\section*{Office hours: one field response for every atomic displacement}

\textbf{Student.} A dipole derivative tells me how the dipole changes when an atom moves. So I solve for the response of the orbitals to that motion. You want me to solve for the response to an electric field, which knows nothing about the moving atom. How can that give the same number?

\textbf{Lecturer.} The motion enters through the other factor of a scalar product. Let $E(u;x,y)$ be a closed-shell energy with real orbitals and two perturbation parameters $x$ and $y$. The vector $u$ holds the independent rotations between occupied and virtual orbitals: to first order, $u_{ai}$ is the amount of virtual orbital $a$ mixed into occupied orbital $i$. I assume that $E$ is twice continuously differentiable and that $u=0$ is stationary at $x=y=0$. At that point I define
\begin{equation}
4b^x_{ai}=\frac{\partial^2E}{\partial u_{ai}\,\partial x},\qquad
4M_{ai,bj}=\frac{\partial^2E}{\partial u_{ai}\,\partial u_{bj}},
\label{def}
\end{equation}
with $b^y$ defined likewise, and I assume that $M$ is invertible.

\textbf{Student.} Where is the familiar $A+B$?

\textbf{Lecturer.} That is $M$ for Hartree--Fock theory in a fixed orthonormal basis. With $(pq|rs)$ denoting the repulsion between the orbital products $pq$ and $rs$,
\begin{equation}
M_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}
+4(ai|bj)-(ab|ij)-(aj|ib).
\label{hf}
\end{equation}
For Kohn--Sham theory, insert the Kohn--Sham energy in (\ref{def}). The steps that follow use the stated premises and not the form (\ref{hf}).

\textbf{Student.} Then show me the steps.

\textbf{Lecturer.} By the implicit function theorem, the stationary point continues to a solution $u^*(x,y)$ near the origin. Call its first derivatives there $U^x$ and $U^y$. Differentiating $\partial E/\partial u=0$ along this solution gives
\begin{equation}
MU^x=-b^x,\qquad MU^y=-b^y .
\label{cphf}
\end{equation}
Stationarity also gives $dE/dx=\partial E/\partial x$ along the solution. One more derivative, now with respect to $y$, yields
\begin{equation}
\frac{d^2E}{dx\,dy}=\frac{\partial^2E}{\partial x\,\partial y}+4\,b^x\!\cdot U^y .
\label{mixed}
\end{equation}
The second term is the relaxation term. The order of the derivatives in (\ref{def}) does not matter, so $M$ is symmetric, and so is its inverse. Hence
\begin{equation}
4\,b^x\!\cdot U^y=-4\,b^x\!\cdot M^{-1}b^y=4\,U^x\!\cdot b^y .
\label{inter}
\end{equation}
This is the interchange theorem. Either response will do, provided it is paired with the other perturbation's $b$.

\textbf{Student.} I would like to see it happen. Take two orbitals and one electron pair.

\textbf{Lecturer.} Then there is one rotation, $M$ is a single number, and its symmetry is not put to any test. Two rotations require at least three orbitals. So take three sites in a row with one electron pair, as a model fragment of a gate oxide: sites 1 and 2 stand for metal atoms, site 3 for oxygen. Each site carries one orbital, and the three orbitals are orthonormal. The sites sit at
\begin{equation}
z_1=-d+y_1,\qquad z_2=y_2,\qquad z_3=d+y_3 .
\end{equation}
Moving oxygen by $y_3$ with the metal sites clamped is the stretch. The cores have charges $Q_ke$ with $Q=(1,1,0)$, so the fragment is neutral.

\textbf{Student.} And the Hamiltonian?

\textbf{Lecturer.} Neighbouring sites are coupled by $-t\,e^{-\kappa(z_{k+1}-z_k-d)}$, and two electrons on the same site repel with energy $J$. For $t>0$ and $J\ge0$ I choose the site energies
\begin{equation}
h_1=\frac t2-\frac J9,\qquad h_2=-\frac{4J}9,\qquad h_3=-\frac t2-\frac{4J}9 .
\end{equation}
A field $\mathcal E$ along the row adds $+e\mathcal E z_k$ to the energy of an electron on site $k$, since its charge is $-e$. Let the doubly occupied orbital have normalised coefficients $c_k$. The Hartree--Fock energy is then
\begin{align}
E={}&2\sum_k h_kc_k^2-4t\sum_{k=1}^{2}e^{-\kappa(z_{k+1}-z_k-d)}c_kc_{k+1}
+J\sum_k c_k^4\nonumber\\
&+e\mathcal E\sum_k(2c_k^2-Q_k)z_k .
\label{energy}
\end{align}
Terms that depend on the displacements alone are left out: they contribute neither to $b$ and $M$ nor to a derivative taken once with respect to $\mathcal E$.

\textbf{Student.} That is a cubic self-consistency problem. You promised closed form.

\textbf{Lecturer.} The site energies were chosen to provide it. Try $o=(1,2,2)/3$. The repulsion adds $Jo_k^2$ to each site energy, and the Fock matrix becomes
\begin{equation}
F=t\begin{pmatrix}1/2&-1&0\\-1&0&-1\\0&-1&-1/2\end{pmatrix}.
\end{equation}
Its eigenvectors are $o$, $p=(2,1,-2)/3$ and $q=(2,-2,1)/3$, with eigenvalues $-3t/2$, $0$ and $3t/2$. The trial orbital $o$ reproduces itself, so it is self-consistent.

\textbf{Student.} Fine. Now the $2\times2$ matrix.

\textbf{Lecturer.} With on-site repulsion, all three integrals in (\ref{hf}) equal $J\sum_k o_k^2a_kb_k$, where $a$ and $b$ each stand for $p$ or $q$. They combine with weight $4-1-1=2$. Writing $g=8J/27$, I get
\begin{equation}
M=\begin{pmatrix}\frac32t+2g&-g\\-g&3t+2g\end{pmatrix},\qquad
D=\det M=\frac92t^2+9tg+3g^2 .
\end{equation}
Since $D>0$, $M$ is invertible. The order of components is $(p,q)$. The field and the stretch give
\begin{equation}
b^{\mathcal E}=-\frac{2ed}{3}\begin{pmatrix}1\\0\end{pmatrix},\qquad
b^{(3)}=-\frac{2\kappa t}{9}\begin{pmatrix}1\\1\end{pmatrix}.
\end{equation}

\textbf{Student.} The field does not drive $q$ at all, but the stretch does. Surely your field response has lost that part.

\textbf{Lecturer.} Solve (\ref{cphf}) and look:
\begin{equation}
U^{\mathcal E}=\frac{2ed}{3D}\begin{pmatrix}3t+2g\\g\end{pmatrix},\qquad
U^{(3)}=\frac{2\kappa t}{9D}\begin{pmatrix}3t+3g\\\frac32t+3g\end{pmatrix}.
\end{equation}
For $J>0$ the coupling $-g$ carries the field response into $q$. Now form both products:
\begin{align}
4\,b^{(3)}\!\cdot U^{\mathcal E}&=-\frac{16\kappa ted}{27D}\,\bigl[(3t+2g)+g\bigr],\\
4\,b^{\mathcal E}\!\cdot U^{(3)}&=-\frac{16\kappa ted}{27D}\,\bigl[3t+3g\bigr].
\end{align}
The first has two contributions, the second has one, and the totals agree.

\textbf{Student.} Perhaps that is an accident of this algebra. What if I slip and write zero for the upper right element of $M$, leaving the lower left one alone?

\textbf{Lecturer.} Then symmetry is gone, and you can see what it was doing. Solving for the field response with your matrix gives a relaxation term larger in magnitude than the one from the stretch response, by the factor
\begin{equation}
1+\frac{g}{3t+2g}.
\label{slip}
\end{equation}
For $J>0$ the two routes disagree. Comparing them therefore detects this slip.

\textbf{Student.} Let me have the dipole derivative itself, with its sign.

\textbf{Lecturer.} The dipole is $\mu=-dE/d\mathcal E$, pointing from negative to positive charge. Thus $d\mu/dy_3$ is minus the mixed derivative of $E$. At fixed orbitals, oxygen carries the charge $e(Q_3-2o_3^2)=-8e/9$ along with it. Adding relaxation,
\begin{equation}
\frac{d\mu}{dy_3}=e\left[-\frac89+\frac{16\,\kappa d\,t(t+g)}{9D}\right].
\label{final}
\end{equation}

\textbf{Student.} Why is the second term positive?

\textbf{Lecturer.} Stretching weakens the coupling between sites 2 and 3. The response $U^{(3)}$ then shifts electrons towards smaller $z$, which raises $\mu$. For numbers, I assume the model parameters $t=$ 2~eV, $J=$ 4~eV, $\kappa=$ 1~\AA$^{-1}$ and $d=$ 2~\AA. They give $g=$ 1.19~eV. The field response, per V/\AA, is (0.256, 0.0363), while the stretch response, per \AA, is (0.0975, 0.0669).

\textbf{Student.} Those vectors are not even proportional.

\textbf{Lecturer.} They need not be. In units of $e$, the field route contributes 0.456 from $p$ and 0.0645 from $q$ to the dipole derivative. The stretch route contributes 0.520 from $p$ alone. Equation (\ref{final}) then gives $d\mu/dy_3=$ −0.369~$e$, so relaxation cancels part of the fixed-orbital charge without reversing its sign. With your slip, the two routes would differ by the factor 1.14.

The interchange of the two responses in (\ref{inter}) is plotted here for the stretch, as contributions to $d\mu/dy_3$ against $J$, with $t=$ 2~eV, $\kappa=$ 1~\AA$^{-1}$ and $d=$ 2~\AA{} held fixed. At $J=0$ both routes draw the same contribution from $p$ and none from $q$. For $J>0$ the field route's $p$ contribution lies below the stretch route's, and its $q$ contribution is exactly the gap between them.

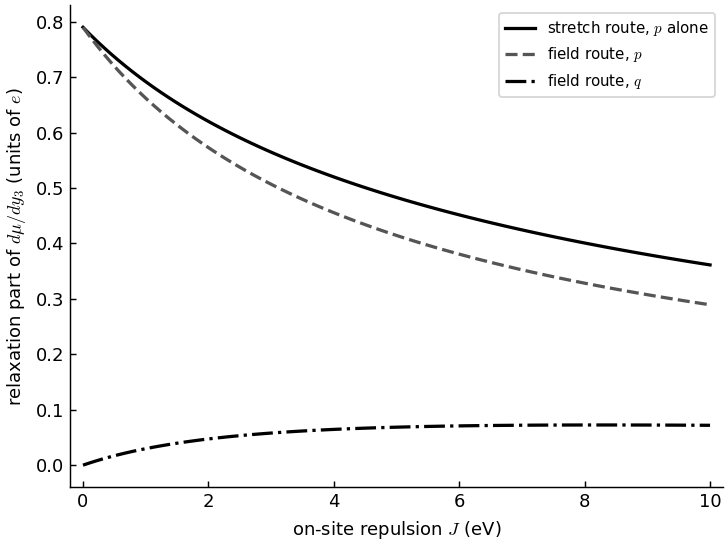

\textbf{Student.} I still solved one linear system either way. Where is the saving?

\textbf{Lecturer.} Move the other sites. Their vectors follow from the derivatives of the couplings:
\begin{equation}
b^{(1)}=-\frac{\kappa t}{9}\begin{pmatrix}5\\2\end{pmatrix},\qquad
b^{(2)}=\frac{\kappa t}{9}\begin{pmatrix}7\\4\end{pmatrix}.
\end{equation}
Keep the same $U^{\mathcal E}$ and take two more scalar products:
\begin{align}
\frac{d\mu}{dy_1}&=e\left[\frac79+\frac{8\,\kappa d\,t(5t+4g)}{9D}\right],\\
\frac{d\mu}{dy_2}&=e\left[\frac19-\frac{8\,\kappa d\,t(7t+6g)}{9D}\right].
\end{align}
The model's values, in units of $e$, are:

\begin{center}
\begin{tabular}{lrrr}
Displaced site & Fixed orbitals & Relaxation & Total\\
\hline
1 (metal) & 0.778 & 1.204 & 1.981\\
2 (metal) & 0.111 & -1.724 & -1.613\\
3 (oxygen) & -0.889 & 0.520 & -0.369
\end{tabular}
\end{center}

\textbf{Student.} Can I check that table without solving for the displacement responses?

\textbf{Lecturer.} Yes. Add the three formulas. The fixed-orbital parts cancel, and so do the relaxation parts. The sum is zero, as it must be, because shifting a neutral fragment as a whole leaves its dipole unchanged.

\textbf{Student.} So on this line, one field response replaced three displacement responses. And for a molecule in space?

\textbf{Lecturer.} With $N$ atoms there are $3N$ displacements but three field components. Set $x=\mathcal E_\alpha$ and $y=R_k$ in (\ref{mixed}) and (\ref{inter}):
\begin{equation}
\frac{d\mu_\alpha}{dR_k}=-\frac{\partial^2E}{\partial\mathcal E_\alpha\,\partial R_k}
-4\,U^{\mathcal E_\alpha}\!\cdot b^{R_k}.
\end{equation}
Three linear systems give all $9N$ dipole derivatives, where the other route solves $3N$ systems.

\textbf{Student.} But I still have to build $3N$ vectors $b^{R_k}$. You have hidden the work there.

\textbf{Lecturer.} The displacement route needs those vectors as its right-hand sides. The field route needs only their scalar products with $U^{\mathcal E_\alpha}$. What disappears is solving a linear system for each displacement.

\textbf{Student.} And if the basis functions move with the atoms, so that their overlaps change?

\textbf{Lecturer.} Orthonormalise the orbitals at each geometry before defining $E(u;x,y)$. The overlap derivatives then enter $b^{R_k}$ and the fixed-$u$ mixed derivative through (\ref{def}) and (\ref{mixed}). Under the same premises, $M$ remains symmetric and (\ref{inter}) stands.

\textbf{Student.} Then I shall use the three field responses for the force constants as well.

\textbf{Lecturer.} There both perturbations are displacements. The relaxation term is $-4\,b^{R_k}\!\cdot M^{-1}b^{R_l}$, and interchanging its factors swaps one displacement response for another. The field response appears in neither form. The saving for dipole derivatives comes from pairing a short list of perturbations with a long one and solving for the short list.